# Saturation of an inhomogeneous EPR line: the Portis–Castner result

I want the steady-state absorption and dispersion of an inhomogeneously broadened line as functions of the microwave amplitude $B_1$. I solve for one spin packet, sum the packets over a Gaussian envelope, and obtain the homogeneous and Portis limits from that sum, each with a bound on its error.

## Premises and conventions

1. The spins are electron spins $1/2$ in a static field along $z$. I take $\gamma=g\mu_B/\hbar>0$, so the torque equation for the magnetisation is $\dot{\mathbf M}=\gamma\,\mathbf B\times\mathbf M$. All frequencies are angular frequencies.
2. The line consists of independent packets with resonance frequencies $\omega_0+x$. The offsets $x$ are static, and no magnetisation passes from one packet to another: there is no spectral diffusion.
3. The offsets have the normalised distribution
$$G(x)=\frac{1}{\sqrt\pi\,\omega_G}\,e^{-(x/\omega_G)^2},$$
so $\omega_G$ is the half-width at $1/e$ of the maximum.
4. Each packet obeys the Bloch equations. The relaxation times $T_1$, $T_2$ and the equilibrium magnetisation $M_0$ are independent of $x$ and of $B_1$. I scale each packet as though it held all the spins and give it the weight $G(x)\,dx$.
5. The drive is a field of amplitude $B_1$ rotating at frequency $\omega$ in the sense of the precession. For a linearly polarised field of amplitude $2B_1$, this means that I keep the co-rotating half. I write $\omega_1=\gamma B_1$.
6. The passage is slow: at each setting of the field every packet is in its steady state. There is no field modulation.
7. The detector is linear in the transverse magnetisation, with a gain independent of $B_1$. The absorption signal is the component in quadrature with the drive, and the dispersion signal is the component in phase with it.

## One packet

The detuning of the line centre is $\delta=\omega_0-\omega$, and that of a packet is $\Delta=\delta+x$. In the frame rotating with the drive, with the first axis along $\mathbf B_1$, the torque is $(\omega_1,0,\Delta)\times\mathbf M$. I write $\mathbf M=(u,-v,M_z)$. With this sign the absorbed power per unit volume, $-\mathbf M\cdot\dot{\mathbf B}$ in the laboratory frame, is $\omega B_1v$, so positive $v$ means absorption. The Bloch equations are

$$\dot u=\Delta\,v-\frac{u}{T_2},\qquad \dot v=-\Delta\,u+\omega_1M_z-\frac{v}{T_2},\qquad \dot M_z=-\omega_1v-\frac{M_z-M_0}{T_1}.$$

The torque does not change the length of the difference between two solutions, while the relaxation terms shrink it at a rate of at least $1/\max(T_1,T_2)$. The steady state of premise 6 is therefore unique and is approached from any initial state.

I set the derivatives to zero. The first equation gives $u=\Delta T_2v$ and the third gives $M_z=M_0-\omega_1T_1v$. Putting both into the second,

$$v\left(1+\Delta^2T_2^2+\omega_1^2T_1T_2\right)=M_0\,\omega_1T_2 .$$

I define the saturation parameter $s$ and the broadening factor $t$ by

$$s=\gamma^2B_1^2T_1T_2,\qquad t=\sqrt{1+s}.$$

The packet response is then

$$v=\frac{M_0\,\omega_1T_2}{t^2+\Delta^2T_2^2},\qquad u=\frac{M_0\,\omega_1\,\Delta\,T_2^2}{t^2+\Delta^2T_2^2}. \tag{1}$$

The absorption is a Lorentzian of half-width $t/T_2$. Per unit drive its height falls as $1/t^2$ while its width grows as $t$, so its area per unit drive falls as $1/t$:

$$\int_{-\infty}^{\infty}v\,d\Delta=\frac{\pi M_0\,\omega_1}{t}. \tag{2}$$

A homogeneous line is a single packet. At its centre

$$v(0)=\frac{M_0\,\omega_1T_2}{1+s}\;\propto\;\frac{B_1}{1+s}. \tag{3}$$

Since $B_1\propto\sqrt s$, this signal follows $\sqrt s/(1+s)$, which peaks at $s=1$.

## Summing the packets

By premises 2 and 7 the signals are the weighted sums

$$V(\delta)=\int G(x)\,v(\delta+x)\,dx,\qquad U(\delta)=\int G(x)\,u(\delta+x)\,dx .$$

Integrals without limits run over the whole real axis. I measure frequencies in units of $\omega_G$:

$$y=\frac{x}{\omega_G},\qquad \xi=\frac{\delta}{\omega_G},\qquad a=\frac{1}{T_2\,\omega_G},\qquad b=at .$$

Here $a$ is the ratio of the unsaturated packet width to the envelope width, and $b$ is the same ratio for the power-broadened packet. The two parts of (1) combine into one complex expression:

$$t\,v+iu=\frac{M_0\omega_1}{\omega_G}\,\frac{b+i(\xi+y)}{b^2+(\xi+y)^2}=\frac{M_0\omega_1}{\omega_G}\,\frac{1}{b-i(\xi+y)} . \tag{4}$$

Because $b>0$, I can write

$$\frac{1}{b-i(\xi+y)}=2\int_0^\infty e^{-2b\tau+2i(\xi+y)\tau}\,d\tau .$$

The double integral over $y$ and $\tau$ converges absolutely, so I may do the $y$ integral first. It is the Fourier transform of a Gaussian, $\pi^{-1/2}\int e^{-y^2+2iy\tau}dy=e^{-\tau^2}$. By premise 4, $t$ is the same for all packets and comes out of the sum. Hence

$$t\,V+iU=\frac{\sqrt\pi\,M_0\omega_1}{\omega_G}\,W(\xi,b),\qquad W(\xi,b)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-\tau^2-2b\tau+2i\xi\tau}\,d\tau . \tag{5}$$

Apart from the common factor $\omega_1$, the drive enters the dispersion through $b$ alone. The absorption carries the additional factor $1/t$.

I need the derivatives of $W$. The integrand multiplied by $2\tau+2b-2i\xi$ is minus its own $\tau$ derivative, so that product integrates to 1. Differentiating (5) under the integral sign and using this fact gives

$$\frac{\partial W}{\partial\xi}=\frac{2i}{\sqrt\pi}-2(\xi+ib)\,W,\qquad \frac{\partial W}{\partial b}=i\,\frac{\partial W}{\partial\xi}. \tag{6}$$

## Absorption at the line centre

At $\xi=0$ the function $W$ is real, so $U(0)=0$. Completing the square, $\tau^2+2b\tau=(\tau+b)^2-b^2$, I find

$$E(b)\equiv W(0,b)=\frac{2}{\sqrt\pi}\,e^{b^2}\int_b^\infty e^{-z^2}dz=e^{b^2}\operatorname{erfc}(b).$$

With $b=at$, equation (5) becomes Castner's saturation law:

$$\boxed{\,V(0)=\frac{\sqrt\pi\,M_0\,\gamma}{\omega_G}\;\frac{B_1\,e^{a^2t^2}\operatorname{erfc}(at)}{t}\,} \tag{7}$$

To take its limits I use a second form of $E$. Averaging the real part of (4) directly at $\xi=0$ and comparing with (5) gives

$$E(b)=\frac b\pi\int\frac{e^{-y^2}}{y^2+b^2}\,dy . \tag{8}$$

From this I build the function

$$D(b)\equiv1-\sqrt\pi\,b\,E(b)=\frac{1}{\sqrt\pi}\int\frac{y^2\,e^{-y^2}}{y^2+b^2}\,dy . \tag{9}$$

The integral shows that $D$ is positive and decreases from 1 at $b=0$ towards 0. Dropping $y^2$ from the denominator gives $D<1/(2b^2)$, and by dominated convergence $2b^2D\to1$ as $b\to\infty$. Equation (6) at $\xi=0$ gives

$$E'(b)=-\frac{2}{\sqrt\pi}\,D(b). \tag{10}$$

Thus $E$ decreases from $E(0)=1$, while $bE=(1-D)/\sqrt\pi$ increases.

## The homogeneous limit: large $at$

Substituting $\sqrt\pi E=(1-D)/b$ and $\omega_Gb=t/T_2$ in (7), I obtain

$$V(0)=\frac{M_0\,\omega_1T_2}{1+s}\,\bigl[1-D(at)\bigr]. \tag{11}$$

This is the homogeneous law (3), reduced by a fraction smaller than $1/(2a^2t^2)$. The condition for the homogeneous law is therefore $at\gg1$. A narrow envelope, $a\gg1$, meets it at any drive. A wide envelope meets it once the drive has broadened the packets beyond $\omega_G$. For any fixed $a$ the signal consequently falls as $1/B_1$ when $B_1\to\infty$.

## The Portis limit: small $at$

At $b=0$, equation (6) is a linear differential equation in $\xi$ with the initial value $W(0,0)=1$. The integrating factor $e^{\xi^2}$ gives

$$W(\xi,0)=e^{-\xi^2}+\frac{2i}{\sqrt\pi}\,F(\xi),\qquad F(\xi)=e^{-\xi^2}\int_0^\xi e^{z^2}dz ,$$

where $F$ is Dawson's function. Since $0\le1-e^{-2b\tau}\le2b\tau$, the integral in (5) yields, for every $\xi$,

$$\bigl|W(\xi,b)-W(\xi,0)\bigr|\le\frac{2}{\sqrt\pi}\int_0^\infty2b\tau\,e^{-\tau^2}d\tau=\frac{2b}{\sqrt\pi}. \tag{12}$$

For $at\ll1$ the real part of (5) is therefore

$$V(\delta)\simeq\frac{\pi M_0\,\omega_1\,G(\delta)}{t}\;\propto\;\frac{B_1}{\sqrt{1+s}}, \tag{13}$$

with an error of at most $2at/\sqrt\pi$ times the peak value of (13). This is Portis's law. It is the packet area (2) multiplied by the density of packets at the microwave frequency. Within the stated error, the line keeps the shape of the envelope and all of it saturates by the same factor.

If $a$ is small enough to leave a range $1\ll t\ll1/a$, the signal at the centre levels off there at the plateau value

$$V_P=\frac{\sqrt\pi\,M_0}{\omega_G\sqrt{T_1T_2}} .$$

In terms of this value, (7) reads $V(0)=V_P\sqrt s\,E(at)/t$ for any $a$ and $s$.

## Dispersion

In the same limit $at\ll1$, the imaginary part of (5) is

$$U(\delta)\simeq\frac{2M_0\,\omega_1}{\omega_G}\,F(\xi), \tag{14}$$

with an error, by (12), of at most $2at\,M_0\omega_1/\omega_G$. Equation (14) is linear in $B_1$ and contains neither relaxation time. The slow-passage dispersion of a wide envelope thus does not saturate while $at\ll1$, even if $s\gg1$.

The reason is in (1). For $|\Delta|\gg t/T_2$ a packet contributes $u\simeq M_0\omega_1/\Delta$, which is independent of $s$. The saturated packets lie within about $t/T_2$ of resonance, and their contributions are odd in $\Delta$, so they cancel to the extent that $G$ is constant over that interval.

To follow the dispersion beyond this limit I take its slope at the centre. From (5), (6) and (9),

$$\left.\frac{\partial U}{\partial\delta}\right|_{\delta=0}=\frac{2M_0\,\omega_1}{\omega_G^2}\,D(at). \tag{15}$$

For $at\gg1$ this tends to $M_0\omega_1T_2^2/(1+s)$, the slope of the single packet in (1). The dispersion therefore does saturate when $at$ reaches order one. With the envelope width in field units, $B_G=\omega_G/\gamma$,

$$a^2t^2=a^2+\frac{T_1}{T_2}\,\frac{B_1^2}{B_G^2}.$$

For $a\ll1$ there are then two separate field scales. The absorption saturates near $B_s=1/(\gamma\sqrt{T_1T_2})$, where $s=1$, and the dispersion saturates near $B_G\sqrt{T_2/T_1}=B_s/a$.

## Half-saturation and the maximum

I divide each signal by $B_1$ and normalise it to its weak-drive value. Equations (7) and (15) give the saturation factors

$$R_A=\frac{E(at)}{t\,E(a)},\qquad R_D=\frac{D(at)}{D(a)} . \tag{16}$$

Both decrease with $s$. Because $E$ decreases and $bE$ increases, for $s>0$

$$\frac{1}{1+s}<R_A<\frac{1}{\sqrt{1+s}} . \tag{17}$$

The half-saturation point, $R_A=1/2$, therefore lies between the homogeneous value $s=1$ and the Portis value $s=3$.

The Portis law (13) rises monotonically with $B_1$, but the full law (7) has a maximum. To locate it I define $k(b)=-bE'/E$. Equations (8) to (10) give

$$k(b)=\frac{2b}{\sqrt\pi\,E(b)}-2b^2=2\langle y^2\rangle ,$$

where the average is taken with the normalised weight proportional to $r\,e^{-y^2}$, with $r=1/(y^2+b^2)$. Differentiating this weight gives $d\langle y^2\rangle/d(b^2)=-\operatorname{Cov}(y^2,r)$. The covariance is negative, since $r$ decreases as $y^2$ increases, so $k$ increases with $b$. At small $b$ it behaves as $2b/\sqrt\pi$. At large $b$ the weight becomes Gaussian and $k\to1$.

Using $d\ln t/d\ln s=s/(2t^2)$, I differentiate $V(0)=V_P\sqrt s\,E(at)/t$:

$$\frac{d\ln V(0)}{d\ln s}=\frac12-\frac{s}{2t^2}\,\bigl[1+k(at)\bigr]=\frac{1-s\,k(at)}{2t^2}.$$

The product $s\,k(at)$ increases from zero without bound. There is hence a single maximum, at the root $s_m$ of

$$s_m\,k\!\left(a\sqrt{1+s_m}\right)=1, \tag{18}$$

and $s_m>1$ because $k<1$. For $a\to\infty$, $s_m\to1$. For $a\to0$, equation (18) cannot hold with bounded $s_m$, so $s_m\to\infty$. Then $k=1/s_m\to0$, the small-$b$ form of $k$ applies, and

$$s_m\simeq\left(\frac{\sqrt\pi}{2a}\right)^{2/3}. \tag{19}$$

An analysis that took the maximum to be at $s=1$, as for a homogeneous line, would underestimate $T_1T_2$ by the factor $s_m$.

## Illustration: a model donor line in silicon

I take one isolated line of a model donor, standing for phosphorus in silicon at 15 K and obeying premises 1 to 7. Its assumed parameters are $g$ = 2, $T_1$ = 10 µs, $T_2$ = 5 µs and $B_G$ = 0.15 mT. The results are those of this model and are not measured properties of the material. Temperature enters through the relaxation times and through $M_0$, which cancels from the ratios below.

These parameters give $\omega_G$ = 2.64 × 10⁷ rad/s, $a$ = 0.00758 and $B_s$ = 0.804 µT. The table compares the homogeneous and Portis factors with the factors (16) at five drive amplitudes.

| $B_1$ (µT) | $s$ | $at$ | Homogeneous, $1/(1+s)$ | Gaussian, $R_A$ | Portis, $1/t$ | Dispersion, $R_D$ |
|---|---|---|---|---|---|---|
| 0.5 | 0.387 | 0.00893 | 0.721 | 0.848 | 0.849 | 0.998 |
| 2 | 6.19 | 0.0203 | 0.139 | 0.368 | 0.373 | 0.978 |
| 10 | 155 | 0.0946 | 0.00642 | 0.0729 | 0.0801 | 0.860 |
| 50 | 3870 | 0.471 | 2.59 × 10⁻⁴ | 0.0102 | 0.0161 | 0.479 |
| 200 | 6.19 × 10⁴ | 1.89 | 1.62 × 10⁻⁵ | 0.00109 | 0.00402 | 0.105 |

In each row $R_A$ lies between the bounds (17). It is 0.998 times the Portis factor in the first row and 0.270 times that factor in the last, where $at$ exceeds one.

Solving (18), I find the absorption maximum at $s_m$ = 23.97, against 23.91 from the asymptotic form (19). It lies at $B_1$ = 3.94 µT, and its height is 0.939 times the plateau value $V_P$.

The full law (7) is compared with the Portis law (13) and the homogeneous law (3) in the plot, which shows $V(0)/V_P$ against $B_1$ for $a$ = 0.00758 and $B_s$ = 0.804 µT. The full signal follows the Portis law at weak drive, but passes through its broad maximum just below the plateau and then falls away. Beyond $at=1$, reached at $B_1$ = 106 µT, the broadened packets are wider than the envelope, and the signal approaches the homogeneous law from below, falling as $1/B_1$.

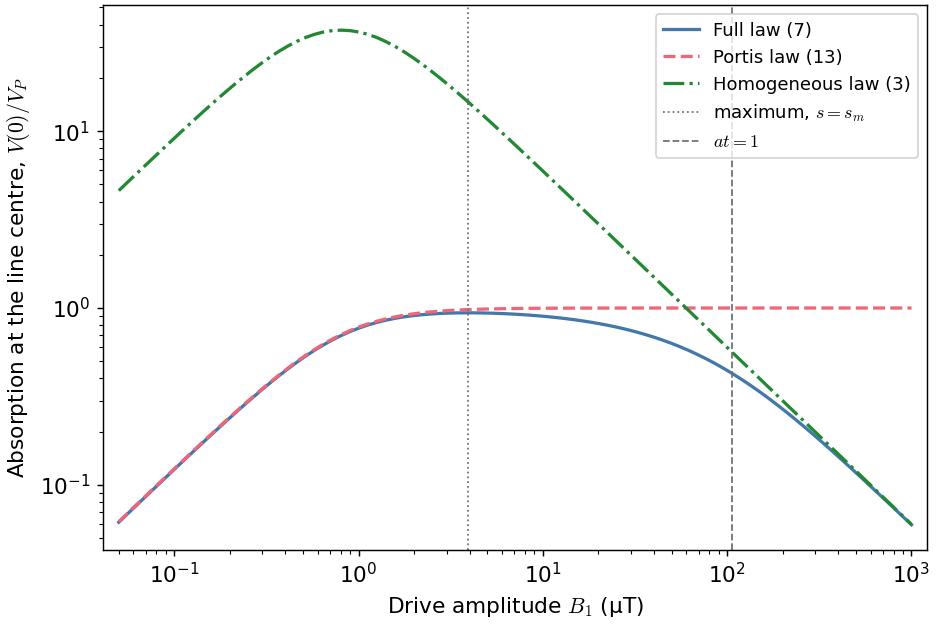

The absorption factor $R_A$ falls to one half at $s$ = 2.93, that is, at $B_1$ = 1.38 µT. The dispersion factor $R_D$ falls to one half at $at$ = 0.442, that is, at $B_1$ = 46.9 µT. In this model the dispersion therefore needs 34.0 times the drive amplitude of the absorption to reach half-saturation.